\subsection*{Problem}

Carbon monoxide is shifted by steam,
\begin{equation}
\mathrm{CO}+\mathrm{H_2O}\rightleftharpoons\mathrm{CO_2}+\mathrm{H_2},
\qquad
K_{\mathrm w}=\frac{P_{\mathrm{CO_2}}P_{\mathrm{H_2}}}{P_{\mathrm{CO}}P_{\mathrm{H_2O}}}\ \text{at equilibrium},
\label{eq:wgs}
\end{equation}
in the thin catalytic zone of a model pulse reactor. The gases are ideal, and the zone is isothermal and uniform in composition. A steady feed holds the partial pressures in the zone at $P_{\mathrm{H_2O}}=$ 2 Pa and $P_{\mathrm{H_2}}=$ 8 Pa. With $\ast$ a vacant site, the elementary steps are
\begin{align}
\mathrm{CO}+\ast&\rightleftharpoons\mathrm{CO}\ast, \tag{S1}\\
\mathrm{CO}\ast+\mathrm{O}\ast&\rightleftharpoons\mathrm{CO_2}+2\ast, \tag{S2}\\
\mathrm{CO}+\mathrm{O}\ast&\rightleftharpoons\mathrm{CO_2}+\ast, \tag{S3}\\
\mathrm{H_2O}+\ast&\rightleftharpoons\mathrm{H_2}+\mathrm{O}\ast. \tag{S4}
\end{align}
Step S4 is at equilibrium. The pulses are so small that the coverages of $\ast$ and $\mathrm{O}\ast$ stay constant, with the same values in all runs.

Write A for gaseous CO, X for $\mathrm{CO}\ast$ and B for gaseous $\mathrm{CO_2}$. The symbol $k_{ij}$ is the pseudo-first-order rate constant for $j\to i$: the second index is the origin. The assumed values are $k_{XA}=$ 40 s$^{-1}$, $k_{AX}=$ 25 s$^{-1}$, $k_{BX}=$ 30 s$^{-1}$, $k_{XB}=$ 16 s$^{-1}$ and $k_{BA}=$ 6 s$^{-1}$.

Gas leaves the zone by collision-free effusion into a vacuum, without return. For CO the escape constant is assumed to be $\lambda_A=$ 20 s$^{-1}$. The molecular masses are $m_A=$ 28.010 amu and $m_B=$ 44.009 amu.

Two dual experiments are made. In the first, a pulse of pure CO enters the zone at $t=0$ and the exit flux of $\mathrm{CO_2}$ is recorded. In the second, a pulse of pure $\mathrm{CO_2}$ enters and the exit flux of CO is recorded. Each flux is divided by the number of molecules pulsed.

(a) Find $k_{AB}$ and $K_{\mathrm w}$. (b) Show how the two responses are related at every $t>0$. (c) Evaluate them at 5 ms, 20 ms and 80 ms, and recover $K_{\mathrm w}$ from the fluxes. (d) Find the fraction of each pulse that leaves converted.

\subsection*{Solution, as comments on each step}

\paragraph{On ``pseudo-first-order''.} Let $\theta_\ast$ and $\theta_{\mathrm O}$ be the constant coverages, and let $K_1,\dots,K_4$ be the equilibrium constants of the steps. Mass action puts one factor $\theta$ into a rate constant for each site or oxygen adatom consumed. Hence
\begin{equation}
\frac{k_{XA}}{k_{AX}}=K_1\theta_\ast,\qquad
\frac{k_{BX}}{k_{XB}}=\frac{K_2\theta_{\mathrm O}}{\theta_\ast^2},\qquad
\frac{k_{BA}}{k_{AB}}=\frac{K_3\theta_{\mathrm O}}{\theta_\ast}.
\label{eq:pseudo}
\end{equation}
These ratios contain the coverages, which are the same in both runs.

\paragraph{On the loop.} The network is a triangle, so its six rate constants are not independent. Step S3 is the sum of S1 and S2, which gives $K_3=K_1K_2$. Multiplying the first two ratios in \eqref{eq:pseudo} then gives the third:
\begin{equation}
r\equiv\frac{k_{BA}}{k_{AB}}=\frac{k_{XA}k_{BX}}{k_{AX}k_{XB}}.
\label{eq:loop}
\end{equation}
With the data,
\begin{equation}
r=\frac{(40\ \mathrm{s^{-1}})(30\ \mathrm{s^{-1}})}{(25\ \mathrm{s^{-1}})(16\ \mathrm{s^{-1}})}=3.00,
\qquad
k_{AB}=\frac{6\ \mathrm{s^{-1}}}{3.00}=2.00\ \mathrm{s^{-1}}.
\end{equation}

\paragraph{On the link to $K_{\mathrm w}$.} The loop condition does not need S4 to be at equilibrium. The link to the gas-phase constant does. Equilibrium of S4 means $\theta_{\mathrm O}/\theta_\ast=K_4P_{\mathrm{H_2O}}/P_{\mathrm{H_2}}$. The sum of S3 and S4 is reaction \eqref{eq:wgs}, so $K_3K_4=K_{\mathrm w}$ and
\begin{equation}
r=K_{\mathrm w}\frac{P_{\mathrm{H_2O}}}{P_{\mathrm{H_2}}},
\qquad
K_{\mathrm w}=3.00\times\frac{8\ \mathrm{Pa}}{2\ \mathrm{Pa}}=12.0.
\label{eq:kw}
\end{equation}
This answers (a). The number belongs to the model, since it rests on the assumed rate constants.

\paragraph{On the weights $p_i$.} Choose $p_A=1$, $p_X=k_{XA}/k_{AX}$ and $p_B=r$. By \eqref{eq:loop}, each pair of species then satisfies detailed balance,
\begin{equation}
k_{ij}\,p_j=k_{ji}\,p_i .
\label{eq:db}
\end{equation}
The $p_i$ are the relative equilibrium amounts in a zone with its outlet closed to A and B. In the open reactor they serve as weights and are not amounts that the reactor approaches.

\paragraph{On the outlet.} Let $\mathbf n=(n_A,n_X,n_B)^{\mathsf T}$ hold the amounts in the zone per molecule pulsed. The balance is $\mathrm d\mathbf n/\mathrm dt=\mathbf M\mathbf n$, with
\begin{equation}
\mathbf M=\begin{pmatrix}-d_A&k_{AX}&k_{AB}\\ k_{XA}&-d_X&k_{XB}\\ k_{BA}&k_{BX}&-d_B\end{pmatrix},
\qquad
\begin{aligned}
d_A&=k_{XA}+k_{BA}+\lambda_A,\\
d_X&=k_{AX}+k_{BX},\\
d_B&=k_{XB}+k_{AB}+\lambda_B.
\end{aligned}
\label{eq:M}
\end{equation}
Escape enters the diagonal alone, while condition \eqref{eq:db} concerns the off-diagonal elements. The outlet therefore leaves detailed balance between the species intact.

\paragraph{On the step from rate constants to time curves.} Let $\mathbf P=\mathrm{diag}(p_A,p_X,p_B)$. Condition \eqref{eq:db} says that $\mathbf M\mathbf P$ is symmetric, so $\mathbf M\mathbf P=\mathbf P\mathbf M^{\mathsf T}$. Moving $\mathbf P$ past one factor at a time gives $\mathbf M^n\mathbf P=\mathbf P(\mathbf M^{\mathsf T})^n$. Multiply by $t^n/n!$ and sum over $n$. With $\mathbf G(t)=\exp(\mathbf Mt)$,
\begin{equation}
\mathbf G\mathbf P=\mathbf P\mathbf G^{\mathsf T},
\qquad\text{and its }BA\text{ element is}\qquad
G_{BA}(t)\,p_A=G_{AB}(t)\,p_B .
\label{eq:recip}
\end{equation}
Here $G_{BA}$ is the amount of B after a unit pulse of A, and $G_{AB}$ is the amount of A after a unit pulse of B.

\paragraph{On the division.} A quotient requires $G_{AB}(t)>0$. Take $c$ at least as large as $d_A$, $d_X$ and $d_B$. Then $\mathbf M+c\mathbf I$ has no negative element, and $\mathbf G=e^{-ct}\exp[(\mathbf M+c\mathbf I)t]$. The linear term of this series gives $G_{AB}\ge e^{-ct}k_{AB}t>0$ for $t>0$. Hence
\begin{equation}
\frac{G_{BA}(t)}{G_{AB}(t)}=\frac{p_B}{p_A}=r\qquad(t>0).
\label{eq:ratio}
\end{equation}
At $t=0$ both amounts vanish and the quotient is undefined. Its limit for $t\to0$ is $k_{BA}/k_{AB}$, which is again $r$.

\paragraph{On ``whatever the intermediates''.} The weight $p_X$ has dropped out of \eqref{eq:ratio}. The matrix argument does not use the number of species either. With more intermediates it holds unchanged, provided that \eqref{eq:db} holds for every pair with positive weights and that some chain of steps joins A and B. If the direct step is missing, a higher term of the series supplies the positive lower bound.

\paragraph{On amounts and fluxes.} The detector records what leaves, not what is present. For an outlet of area $a$ and a zone of gas volume $V$, effusion gives $\lambda=(a/V)\sqrt{k_{\mathrm B}T/(2\pi m)}$. Thus
\begin{equation}
\lambda_B=\lambda_A\sqrt{\frac{m_A}{m_B}}
=(20\ \mathrm{s^{-1}})\sqrt{\frac{28.010\ \mathrm{amu}}{44.009\ \mathrm{amu}}}=15.96\ \mathrm{s^{-1}}.
\end{equation}
The normalised fluxes are $f_{B|A}=\lambda_BG_{BA}$ and $f_{A|B}=\lambda_AG_{AB}$, where the species after the bar is the one pulsed. Their quotient is also constant, but it carries a mass factor:
\begin{equation}
\frac{f_{B|A}(t)}{f_{A|B}(t)}=r\sqrt{\frac{m_A}{m_B}}=3.00\times0.7978=2.393.
\label{eq:flux}
\end{equation}
This completes (b).

\paragraph{On the numbers.} Equation \eqref{eq:M} gives $d_A=$ 66.00 s$^{-1}$, $d_X=$ 55.00 s$^{-1}$ and $d_B=$ 33.96 s$^{-1}$. The matrix exponential then yields

\begin{center}
\begin{tabular}{ccccccc}
$t$/ms & $G_{BA}$ & $G_{AB}$ & $G_{BA}/G_{AB}$ & $f_{B|A}$/s$^{-1}$ & $f_{A|B}$/s$^{-1}$ & $f_{B|A}/f_{A|B}$\\ \hline
5 & 0.03516 & 0.01172 & 3.00 & 0.5611 & 0.2344 & 2.393\\
20 & 0.1398 & 0.04660 & 3.00 & 2.231 & 0.9321 & 2.393\\
80 & 0.1750 & 0.05832 & 3.00 & 2.792 & 1.166 & 2.393
\end{tabular}
\end{center}

Solving \eqref{eq:flux} for $r$ and inserting it into \eqref{eq:kw} turns the fluxes at 20 ms into the equilibrium constant:
\begin{equation}
K_{\mathrm w}=\frac{f_{B|A}}{f_{A|B}}\sqrt{\frac{m_B}{m_A}}\,\frac{P_{\mathrm{H_2}}}{P_{\mathrm{H_2O}}}
=\frac{2.231\ \mathrm{s^{-1}}}{0.9321\ \mathrm{s^{-1}}}\times1.253\times\frac{8\ \mathrm{Pa}}{2\ \mathrm{Pa}}=12.0.
\end{equation}
This agrees with (a). Without the mass factor the same fluxes would give 9.57, which is too low.

The two exit fluxes keep the same vertical distance while both rise, pass their maxima and decay. They are plotted on a logarithmic axis against the time after the pulse, with the rate constants of the problem and $\lambda_A=$ 20 s$^{-1}$ held fixed. The distance corresponds to the constant factor $f_{B|A}/f_{A|B}=$ 2.393 of \eqref{eq:flux}.

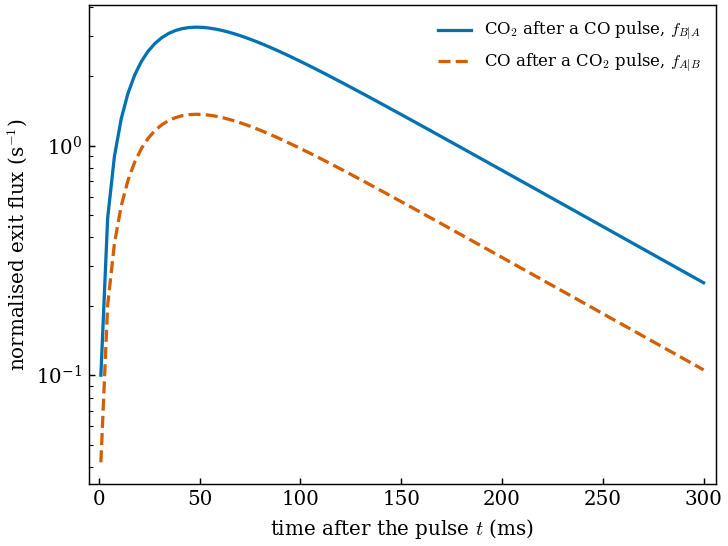

\paragraph{On ``dual''.} The constant quotient joins two experiments. Within the CO experiment alone, the quotient $G_{BA}/G_{AA}$ of the amounts of $\mathrm{CO_2}$ and CO starts from zero. It is 0.0483 at 5 ms and 2.39 at 80 ms.

\paragraph{On the areas under the curves.} Part (d) needs integrals to infinite time, so the zone must empty. For any real vector $\mathbf y$, \eqref{eq:db} and \eqref{eq:M} give
\begin{equation}
\mathbf y^{\mathsf T}\mathbf M\mathbf P\mathbf y
=-\sum_{i<j}k_{ij}p_j(y_i-y_j)^2-\lambda_Ap_Ay_A^2-\lambda_Bp_By_B^2 .
\end{equation}
This is negative unless $\mathbf y=0$. The symmetric matrix $\mathbf P^{-1/2}(\mathbf M\mathbf P)\mathbf P^{-1/2}=\mathbf P^{-1/2}\mathbf M\mathbf P^{1/2}$ therefore has negative eigenvalues. It is similar to $\mathbf M$, so $\mathbf M$ has the same eigenvalues and every response decays to zero.

Integrating the balance from zero to infinity now gives $-\mathbf n(0)=\mathbf M\int_0^\infty\mathbf n\,\mathrm dt$. Let $\tau_{BA}=\int_0^\infty G_{BA}\,\mathrm dt$, the mean time that a molecule pulsed as A spends in the zone as B, and define $\tau_{AB}$ likewise. Cramer's rule yields
\begin{equation}
\tau_{BA}=\frac{k_{XA}k_{BX}+d_Xk_{BA}}{\Delta},
\qquad
\tau_{AB}=\frac{k_{AX}k_{XB}+d_Xk_{AB}}{\Delta},
\end{equation}
\begin{equation}
\begin{aligned}
\Delta=\det(-\mathbf M)={}&d_A(d_Xd_B-k_{XB}k_{BX})-k_{AX}(k_{XA}d_B+k_{XB}k_{BA})\\
&-k_{AB}(k_{XA}k_{BX}+d_Xk_{BA}).
\end{aligned}
\end{equation}
The numerators have units s$^{-2}$ and $\Delta$ has units s$^{-3}$, so the quotients are times: $\tau_{BA}=$ 29.3 ms and $\tau_{AB}=$ 9.78 ms. The converted fractions are
\begin{equation}
\begin{aligned}
Y_{B|A}&=\lambda_B\tau_{BA}=(15.96\ \mathrm{s^{-1}})(0.0293\ \mathrm s)=0.468,\\
Y_{A|B}&=\lambda_A\tau_{AB}=(20\ \mathrm{s^{-1}})(0.00978\ \mathrm s)=0.196.
\end{aligned}
\end{equation}
Their quotient is 2.393, the value in \eqref{eq:flux}, because a quotient that is constant in time passes unchanged to the integrals. The areas of the two normalised exit curves therefore determine $K_{\mathrm w}$ by the same formula as the fluxes at a single instant.